# Equilibrium segregation of a dopant between silicon and its oxide

A dopant that can cross the interface between silicon and silicon dioxide divides itself between the two phases. The **segregation coefficient** $m$ is the equilibrium ratio of its concentrations in the dilute limit. We put silicon in the numerator, so $m>1$ means that the silicon holds the higher concentration. The result to be derived is

$$
m=\frac{C_{\rm Si}}{C_{\rm ox}}=\frac{N_{\rm Si}}{N_{\rm ox}}\exp\!\left(\frac{g_{\rm ox}-g_{\rm Si}}{kT}\right), \tag{1}
$$

and, when the site densities are constant,

$$
\frac{d\ln m}{d(1/T)}=\frac{h_{\rm ox}-h_{\rm Si}}{k}. \tag{2}
$$

Here $C$ is the number of dopant atoms per volume, $N$ the number of sites per volume that they can occupy, and $g$ and $h$ the standard free energy and enthalpy per dopant atom. $T$ is the absolute temperature and $k$ is Boltzmann's constant. Route 1 obtains these equations by minimising the Gibbs free energy. Route 2 obtains them by following atoms as they hop across the interface.

## Conventions and shared premises

The index $j$ stands for Si or ox. The fraction of sites occupied is $\theta_j=C_j/N_j$, and $\beta=1/kT$. Differences are taken as oxide minus silicon, so $\Delta g=g_{\rm ox}-g_{\rm Si}$, and likewise for $\Delta h$ and $\Delta s$. Temperature derivatives are taken at constant pressure $p$. Both concentrations are read just outside the interface region, which includes any space-charge layer, so they refer to uniform and electrically neutral material.

Both routes rest on four premises.

- **A1. Coexisting hosts.** Silicon and oxide are in equilibrium with each other at uniform $T$ and $p$, and the interface is at rest.
- **A2. One kind of site per phase.** Each phase offers a fixed number of equivalent sites. A site holds at most one dopant atom, and $C_j$ counts the atoms on these sites.
- **A3. Independent atoms.** The free energy needed to fill a site does not depend on which other sites are filled.
- **A4. Dilution.** In both phases $\theta_j\ll1$.

The **standard free energy** $g_j$ is the change in the Gibbs free energy of the whole solid when one neutral dopant atom is taken from a reference state and placed on one specified site of phase $j$. It contains the bonding, strain, vibrational and electronic contributions. Because the site is specified, it contains no entropy from the choice of site. The same reference state serves for both phases and cancels in $\Delta g$.

Any silicon or oxygen atoms displaced in this process rejoin the host phases. By A1, the two hosts fix the chemical potentials of these two elements at given $T$ and $p$, so $g_j$ is a function of $T$ and $p$ alone. The standard entropy and enthalpy are

$$
s_j=-\frac{\partial g_j}{\partial T},\qquad h_j=g_j+Ts_j. \tag{3}
$$

## Route 1: minimum of the Gibbs free energy

### Count the arrangements

Let phase $j$ have volume $V_j$, with $L_j=N_jV_j$ sites and $D_j=C_jV_j$ dopant atoms. The atoms are indistinguishable, so by A2 the number of arrangements is

$$
W_j=\frac{L_j!}{D_j!\,(L_j-D_j)!}.
$$

By A3 all these arrangements have the same free energy, $D_jg_j$ above that of the undoped phase. Their number adds a mixing entropy $k\ln W_j$. When $D_j$ and $L_j-D_j$ are large, Stirling's formula $\ln x!\simeq x\ln x-x$ applies. The terms linear in $x$ cancel and leave

$$
\ln W_j=-L_j\left[\theta_j\ln\theta_j+(1-\theta_j)\ln(1-\theta_j)\right].
$$

With $G_0$ for the part that does not depend on how the dopant is divided, the Gibbs free energy is

$$
G=G_0+\sum_j L_j\left\{g_j\theta_j+kT\left[\theta_j\ln\theta_j+(1-\theta_j)\ln(1-\theta_j)\right]\right\}. \tag{4}
$$

### Find the chemical potentials

The chemical potential of the dopant in phase $j$ is $\mu_j=\partial G/\partial D_j$. Since $\theta_j=D_j/L_j$, this is the derivative of the expression in braces with respect to $\theta_j$. The first logarithmic term contributes $\ln\theta_j+1$ and the second contributes $-\ln(1-\theta_j)-1$, so

$$
\mu_j=g_j+kT\ln\frac{\theta_j}{1-\theta_j}. \tag{5}
$$

### Minimise at fixed total dose

Move $\xi$ atoms from the oxide into the silicon, so that $D_{\rm Si}$ rises and $D_{\rm ox}$ falls by the same amount. Then

$$
\frac{dG}{d\xi}=\mu_{\rm Si}-\mu_{\rm ox},\qquad
\frac{d^2G}{d\xi^2}=kT\sum_j\frac{1}{L_j\theta_j(1-\theta_j)}>0.
$$

The first derivative rises steadily with $\xi$. By Eq. (5) it tends to $-\infty$ at one end of the allowed range, where the silicon empties or the oxide fills, and to $+\infty$ at the other end. It therefore has a single zero, which is the minimum of $G$. By the second law, this minimum is the equilibrium state of a closed system at fixed $T$ and $p$.

Setting $\mu_{\rm Si}=\mu_{\rm ox}$ and exponentiating gives

$$
\frac{\theta_{\rm Si}}{1-\theta_{\rm Si}}=K\,\frac{\theta_{\rm ox}}{1-\theta_{\rm ox}},\qquad K=e^{\Delta g/kT}. \tag{6}
$$

The volumes have dropped out, so this relation is the same for a thin oxide as for a thick one.

### Take the dilute limit

Solving Eq. (6) for the oxide gives $\theta_{\rm ox}=\theta_{\rm Si}/[\theta_{\rm Si}+K(1-\theta_{\rm Si})]$. With $C_j=N_j\theta_j$, the ratio of concentrations is

$$
\frac{C_{\rm Si}}{C_{\rm ox}}=\frac{N_{\rm Si}}{N_{\rm ox}}\,K\left[1-\left(1-\frac1K\right)\theta_{\rm Si}\right]. \tag{7}
$$

The bracket equals $(1-\theta_{\rm Si})/(1-\theta_{\rm ox})$ and tends to 1 under A4. What remains is $m=(N_{\rm Si}/N_{\rm ox})K$, which is Eq. (1). For $K>1$, Eq. (7) also bounds the error of the dilute limit: site filling lowers the ratio by a fraction smaller than $\theta_{\rm Si}$.

The sign can be read from the result. If an atom costs more free energy in the oxide, then $\Delta g>0$ and the silicon sites have the higher occupancy. If $\Delta g=0$, the occupancies are equal and $m$ is the ratio of the site densities.

### Differentiate with respect to temperature

The logarithm of Eq. (1) is

$$
\ln m=\ln\frac{N_{\rm Si}}{N_{\rm ox}}+\frac1k\,\frac{\Delta g}{T}.
$$

Using $d/d(1/T)=-T^2\,d/dT$ and Eq. (3), we obtain the Gibbs–Helmholtz relation

$$
\frac{d(\Delta g/T)}{d(1/T)}=\Delta g-T\frac{d\Delta g}{dT}=\Delta g+T\Delta s=\Delta h.
$$

Let $\gamma_j=-d\ln N_j/dT$ be the volume expansion coefficient of phase $j$. The site densities then contribute a second term:

$$
\frac{d\ln m}{d(1/T)}=\frac{\Delta h}{k}+T^2\left(\gamma_{\rm Si}-\gamma_{\rm ox}\right). \tag{8}
$$

The second term vanishes when the site densities, or just their ratio, are constant, and Eq. (2) follows. We did not take $\Delta h$ to be constant, so Eq. (2) gives the local slope at each temperature.

## Route 2: hopping across the interface

This route uses no mixing entropy, chemical potential or minimum principle. It computes the rates at which one atom moves between neighbouring sites and finds the state to which these rates drive the concentrations.

### Give each site a statistical weight

Consider the solid with one dopant atom in it. A microstate $\alpha$ has energy $E_\alpha$, volume $V_\alpha$ and enthalpy $H_\alpha=E_\alpha+pV_\alpha$. Sort the microstates into regions according to the site $i$ that the dopant occupies, and define

$$
Z_i=\frac{1}{Z_{\rm ref}}\sum_{\alpha\in i}e^{-\beta H_\alpha}. \tag{9}
$$

The sum includes integrals over the volume and over classical coordinates and momenta. $Z_{\rm ref}$ is the same sum for the undoped solid with the dopant atom in its reference state. The Gibbs free energy is $-kT$ times the logarithm of such a sum, so the definition of $g$ translates into

$$
Z_i=e^{-\beta g_i}. \tag{10}
$$

We assume that the atom stays on a site long enough for the microstates *within* that region to acquire their Boltzmann weights. We assume nothing about how the atoms are divided *between* regions.

### Compute the rate of one hop

Let $q$ be a classical coordinate that leads from site $i$ to site $i+1$, with constant mass $M$ and momentum $P$. Let $e^{-\beta w(q)}$ be the sum in Eq. (9), including the factor $1/Z_{\rm ref}$, taken over all other degrees of freedom at fixed $q$. For an atom on site $i$, the probability of lying in $dq\,dP$ is

$$
\frac{1}{Z_i}\,e^{-\beta[w(q)+P^2/2M]}\,\frac{dq\,dP}{2\pi\hbar}.
$$

The two regions meet at a dividing surface, where $w$ has the value $w_i^\ddagger$. The rate of outward crossings is the probability density on this surface, multiplied by the velocity $P/M$ and integrated over positive $P$. The integral is

$$
\int_0^\infty\frac{P}{M}\,e^{-\beta P^2/2M}\,dP=kT.
$$

An atom that crosses may turn back before it settles. Let $\kappa_i$ be the number of completed hops per outward crossing. We take the motion to be symmetric under time reversal. Each trajectory that leaves site $i$ and settles on site $i+1$ then has a reversed partner with the same Boltzmann factor, so the same $\kappa_i$ serves for both directions. The two rates are

$$
\Gamma_{i\to i+1}=\frac{\nu_i}{Z_i},\qquad
\Gamma_{i+1\to i}=\frac{\nu_i}{Z_{i+1}},\qquad
\nu_i=\kappa_i\,\frac{kT}{2\pi\hbar}\,e^{-\beta w_i^\ddagger}. \tag{11}
$$

The factor $\nu_i$ belongs to the barrier and is common to both directions. Each rate is divided by the weight of the site from which the atom starts.

### Add the hops along a path

Let the interface be crossed by $\sigma$ equivalent chains of sites per unit area, with the sites of a chain numbered $i=0,1,\dots,\ell$. Site $0$ is a bulk oxide site with occupancy $\theta_{\rm ox}$, and site $\ell$ is a bulk silicon site with occupancy $\theta_{\rm Si}$. The sites between them may have any free energies, so the chain can contain traps.

We take all sites of the chain to be dilutely occupied, so that a hop finds its target empty. The net flux over barrier $i$, counted positive from oxide to silicon, is

$$
J_i=\sigma\left(\Gamma_{i\to i+1}\theta_i-\Gamma_{i+1\to i}\theta_{i+1}\right)
=\sigma\nu_i\left(\frac{\theta_i}{Z_i}-\frac{\theta_{i+1}}{Z_{i+1}}\right). \tag{12}
$$

An interior site obeys $\sigma\,d\theta_i/dt=J_{i-1}-J_i$. When the interior occupancies are steady, all the $J_i$ therefore have one value $J$. Divide Eq. (12) by $\sigma\nu_i$ and add over the barriers. Each interior term appears once with each sign and cancels:

$$
\frac{JR}{\sigma}=\frac{\theta_{\rm ox}}{Z_{\rm ox}}-\frac{\theta_{\rm Si}}{Z_{\rm Si}},\qquad R=\sum_{i=0}^{\ell-1}\frac1{\nu_i}.
$$

Substituting $\theta_j=C_j/N_j$ gives the flux law of the interface,

$$
J=u\left(C_{\rm ox}-\frac{C_{\rm Si}}{\lambda}\right),\qquad
u=\frac{\sigma}{R\,N_{\rm ox}Z_{\rm ox}},\qquad
\lambda=\frac{N_{\rm Si}Z_{\rm Si}}{N_{\rm ox}Z_{\rm ox}}. \tag{13}
$$

The transfer coefficient $u$ is a positive velocity and depends on the barriers. The pure number $\lambda$ contains neither the barriers nor the interior sites. If several kinds of chain act in parallel, they share the same bracket in Eq. (13) and their values of $u$ add.

### Find the state that the hops produce

Take an oxide layer of thickness $d_{\rm ox}$ on a silicon layer of thickness $d_{\rm Si}$, each well mixed and closed at its outer face. Let the chains hold so little dopant that Eq. (13) applies at each instant. Conservation of atoms requires

$$
d_{\rm ox}\frac{dC_{\rm ox}}{dt}=-J,\qquad d_{\rm Si}\frac{dC_{\rm Si}}{dt}=J.
$$

The imbalance $y=C_{\rm ox}-C_{\rm Si}/\lambda$ then obeys

$$
\frac{dy}{dt}=-u\left(\frac1{d_{\rm ox}}+\frac1{\lambda d_{\rm Si}}\right)y.
$$

From any starting value, $y$ decays exponentially to zero and $C_{\rm Si}/C_{\rm ox}$ tends to $\lambda$. Thus $\lambda$ is the segregation coefficient, and with Eq. (10)

$$
m=\frac{N_{\rm Si}Z_{\rm Si}}{N_{\rm ox}Z_{\rm ox}}=\frac{N_{\rm Si}}{N_{\rm ox}}\,e^{\beta(g_{\rm ox}-g_{\rm Si})}, \tag{14}
$$

which is Eq. (1).

### Obtain the slope from thermal averages

The microstate enthalpies in Eq. (9) do not depend on $\beta$. Differentiating the sum brings down a factor $-H_\alpha$ in each term, so

$$
\frac{d\ln Z_i}{d\beta}=-\left(\langle H\rangle_i-\langle H\rangle_{\rm ref}\right)=-h_i.
$$

The angle brackets are Boltzmann averages over the region named. Their difference is the mean enthalpy needed to place the atom on site $i$, which is the standard enthalpy $h_i$. At constant site densities, the first form of Eq. (14) gives

$$
\frac{d\ln m}{d\beta}=\frac{d\ln Z_{\rm Si}}{d\beta}-\frac{d\ln Z_{\rm ox}}{d\beta}=h_{\rm ox}-h_{\rm Si}.
$$

Since $d\beta=d(1/T)/k$, this is Eq. (2). The argument places no condition on the shape of the potential wells, so it covers anharmonic vibrations.

## A model of arsenic at the interface

Consider arsenic at 1050 °C, where $T$ = 1323.15 K and $kT$ = 0.1140 eV. All material parameters on this page are assumed, and the numbers that follow from them describe the model and are not data for arsenic.

We assume constant site densities of 5 × 10²² cm⁻³ in the silicon and 2.2 × 10²² cm⁻³ in the oxide. We also assume $\Delta h$ = 0.3 eV and $\Delta s/k$ = 1, both independent of temperature. Then $\Delta g=\Delta h-T\Delta s$ = 0.186 eV and $K$ = 5.11. Multiplying by the site ratio of 2.27 gives $m$ = 11.6.

| Temperature (°C) | $\Delta g$ (eV) | $m$ |
|---|---|---|
| 950 | 0.195 | 14.4 |
| 1050 | 0.186 | 11.6 |
| 1150 | 0.177 | 9.65 |

Because $\Delta h$ is positive, $m$ falls on heating. For constant $\Delta h$ and $\Delta s$, Eq. (1) becomes

$$
m=\left(\frac{N_{\rm Si}}{N_{\rm ox}}\,e^{-\Delta s/k}\right)e^{\Delta h/kT}.
$$

A plot of $\ln m$ against $1/T$ is then a straight line. Its slope in the model is 3480 K, and the prefactor in parentheses is 0.836. The site ratio and the entropy enter this prefactor as a product, so values of $m(T)$ cannot separate them.

If we let the site densities vary, with an assumed $\gamma_{\rm Si}-\gamma_{\rm ox}$ of 10⁻⁵ K⁻¹, Eq. (8) adds 1.5 meV to the enthalpy read from the slope at 1050 °C. That is less than one percent of $\Delta h$.

For Route 2, take a chain of four sites and choose the reference state so that $g_{\rm Si}=0$. We assume interior free energies $g_1$ = 0.4 eV and $g_2$ = −0.3 eV, which makes site 2 a trap. Counting from the oxide side, we assume barriers $w_i^\ddagger$ of 3.3, 3.6 and 3.4 eV, each with $\kappa_i$ = 1, and a chain density $\sigma$ of 5 × 10¹⁴ cm⁻².

Solving the four rate equations of the closed chain for their stationary state gives $C_{\rm Si}/C_{\rm ox}$ = 11.6, the value found from Eq. (1). Equation (13) gives $u$ = 0.499 nm/s. Raising all three barriers by the same amount would reduce $u$ and leave $m$ unchanged.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Governing principle | $G$ is least at equilibrium | Atoms are conserved in hops with computed rates |
| Origin of the site densities | Number of arrangements | Conversion of occupancy to concentration |
| Origin of the slope | Gibbs–Helmholtz relation | Derivative of a Boltzmann sum |
| Description of the interface | None needed | Chains of sites and barriers |
| Further result | Finite occupancy, Eq. (7) | Flux law, Eq. (13) |

### Route 1

Beyond A1–A4, Route 1 assumes that the dopant has reached equilibrium between the phases and that each phase holds enough atoms and empty sites for Stirling's formula. It contains no time scale, so it cannot say whether a given drive-in lasts long enough to establish that equilibrium.

It needs no mechanism of transfer and no classical description of the atomic motion. If the interface has sites of its own, they add a third term to the sum in Eq. (4). The minimum then requires three equal chemical potentials, and the equality between the two bulk phases still gives Eq. (6). Interface traps can thus take up part of the dose without changing $m$.

### Route 2

Beyond A1–A4, Route 2 assumes a classical hopping coordinate, time-reversal symmetry and thermalisation between hops. The last condition extends to any electrons and point defects that take part in a hop, since they are among the degrees of freedom summed in Eq. (9). At least one chain must connect the phases through finite barriers, for otherwise $u=0$ and the starting concentrations persist.

The linear flux law also needs steady, dilute occupancies along the chain. The equilibrium ratio does not need the interior sites to be dilute. To see this, multiply each one-way flux in Eq. (12) by the probability that its target is empty, treating the occupancies as independent:

$$
J_i=\sigma\nu_i\left[\frac{\theta_i(1-\theta_{i+1})}{Z_i}-\frac{\theta_{i+1}(1-\theta_i)}{Z_{i+1}}\right].
$$

Setting each $J_i$ to zero makes $\theta_i/[(1-\theta_i)Z_i]$ the same on every site. Comparing the two ends reproduces Eq. (6), however full the traps between them may be.

### Both routes: the dopant does not move the Fermi level

For a donor, A3 is a separate condition from A4. Let arsenic be fully ionised in the silicon and neutral in the oxide. Let the carriers be nondegenerate, with band edges that do not depend on doping. Adding a neutral atom to the silicon adds an ion and an electron, so at dilute occupancy

$$
\mu_{\rm Si}=g^++kT\ln\theta_{\rm Si}+E_F,\qquad E_F=E_{\rm int}+kT\ln\frac{n}{n_{\rm int}}.
$$

Here $g^+$ is the standard free energy of the ion, $E_F$ the Fermi level and $n$ the electron concentration. $E_{\rm int}$ and $n_{\rm int}$ are the values of $E_F$ and $n$ in intrinsic silicon. The standard free energy in Eq. (1) is therefore $g_{\rm Si}=g^++E_{\rm int}$, and the enthalpy $h_{\rm Si}$ belongs to this sum.

By the law of mass action the hole concentration is $n_{\rm int}^2/n$, so neutrality requires $n-n_{\rm int}^2/n=C_{\rm Si}$. Solving for $n$ and equating the chemical potentials of the dopant gives

$$
\frac{C_{\rm Si}}{C_{\rm ox}}=m\,\frac{n_{\rm int}}{n},\qquad
n=\frac{C_{\rm Si}}{2}+\sqrt{\frac{C_{\rm Si}^2}{4}+n_{\rm int}^2}. \tag{15}
$$

To first order in the concentration, the factor multiplying $m$ is $1-C_{\rm Si}/2n_{\rm int}$. Equation (1) thus requires $C_{\rm Si}\ll n_{\rm int}$ as well as $C_{\rm Si}\ll N_{\rm Si}$. For an assumed $n_{\rm int}$ of 10¹⁹ cm⁻³ at 1050 °C, the two effects, each taken alone, lower the ratio below $m$ by these amounts:

| $C_{\rm Si}$ (cm⁻³) | Site filling, Eq. (7) (%) | Fermi level, Eq. (15) (%) |
|---|---|---|
| 10¹⁷ | 1.6 × 10⁻⁴ | 0.50 |
| 10¹⁸ | 0.0016 | 4.9 |
| 10¹⁹ | 0.016 | 38 |

The Fermi-level effect is the larger in every row, so in this model it sets the concentration range of Eq. (1).

### Both routes: the interface is at rest

During an oxidising drive-in, the interface advances into the silicon at a speed $v$. The flux law of Route 2 lets us relax A1 in a model of this motion. Take the dopant sites in both phases to be the positions of the silicon atoms. Conservation of silicon then makes each volume of silicon consumed into $b=N_{\rm Si}/N_{\rm ox}$ volumes of oxide.

Assume that the advancing interface sweeps dopant into the oxide at the rate $vC_{\rm Si}$ per area, while hops return the flux $J$ with unchanged $u$ and $m$. Assume also that the dopant is immobile in the oxide behind the interface and that the amount on the interface sites is steady. The new oxide receives the difference of the two fluxes:

$$
bv\,C_{\rm ox}=vC_{\rm Si}-u\left(C_{\rm ox}-\frac{C_{\rm Si}}{m}\right).
$$

Collecting the terms in each concentration gives

$$
\frac{C_{\rm Si}}{C_{\rm ox}}=m\,\frac{u+bv}{u+mv}=b+(m-b)\,\frac{u}{u+mv}. \tag{16}
$$

The ratio is a weighted mean of the equilibrium value $m$ and the value $b$ at which the oxide keeps all the dopant of the consumed silicon. For $m>b$, it falls short of $m$ by a fraction smaller than $mv/u$, so Eq. (1) serves as the boundary condition at the moving interface when $mv\ll u$. With an assumed speed $v$ of 0.01 nm/s, the arsenic model has $mv/u$ = 0.23, and the ratio at the interface is 9.85, compared with the equilibrium value of 11.6.

The ratio falls from $m$ to $b$ in one broad step, passing halfway at $v=u/m$ = 0.043 nm/s, when Eq. (16) is plotted against the interface speed for the arsenic model at 1050 °C with $u$ = 0.499 nm/s. Well below this speed the hops keep up with the interface and Eq. (1) holds. Well above it the oxide keeps nearly all the dopant of the consumed silicon, and the ratio approaches $b$ = 2.27 whatever the value of $\Delta g$.

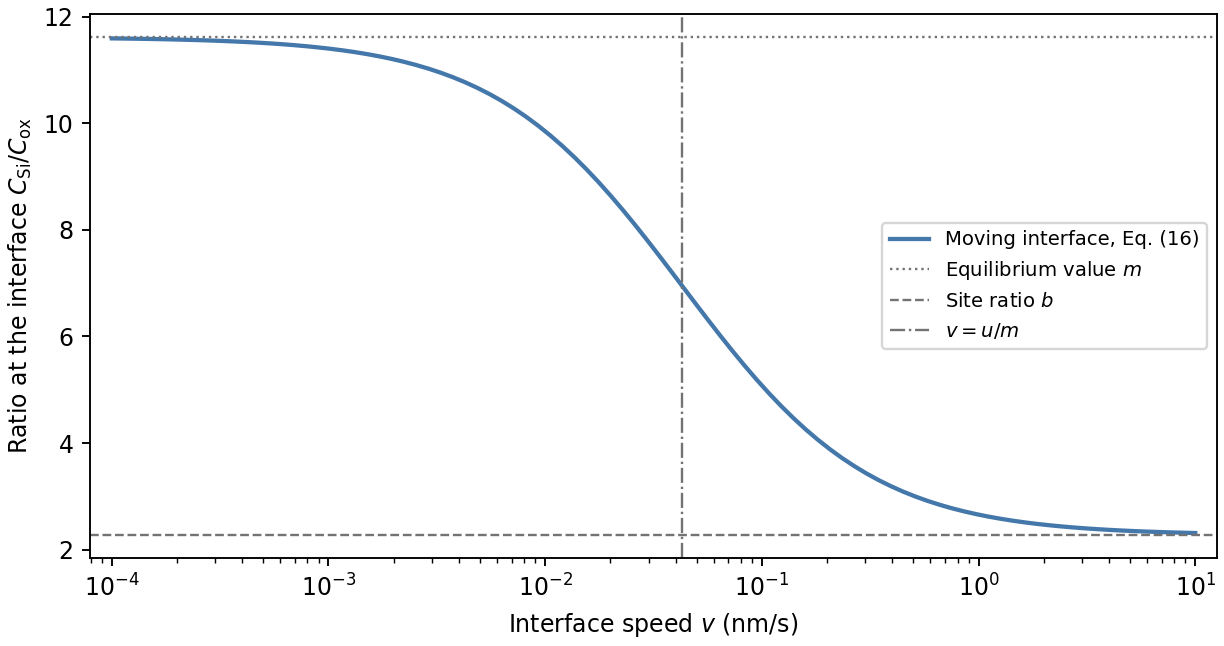

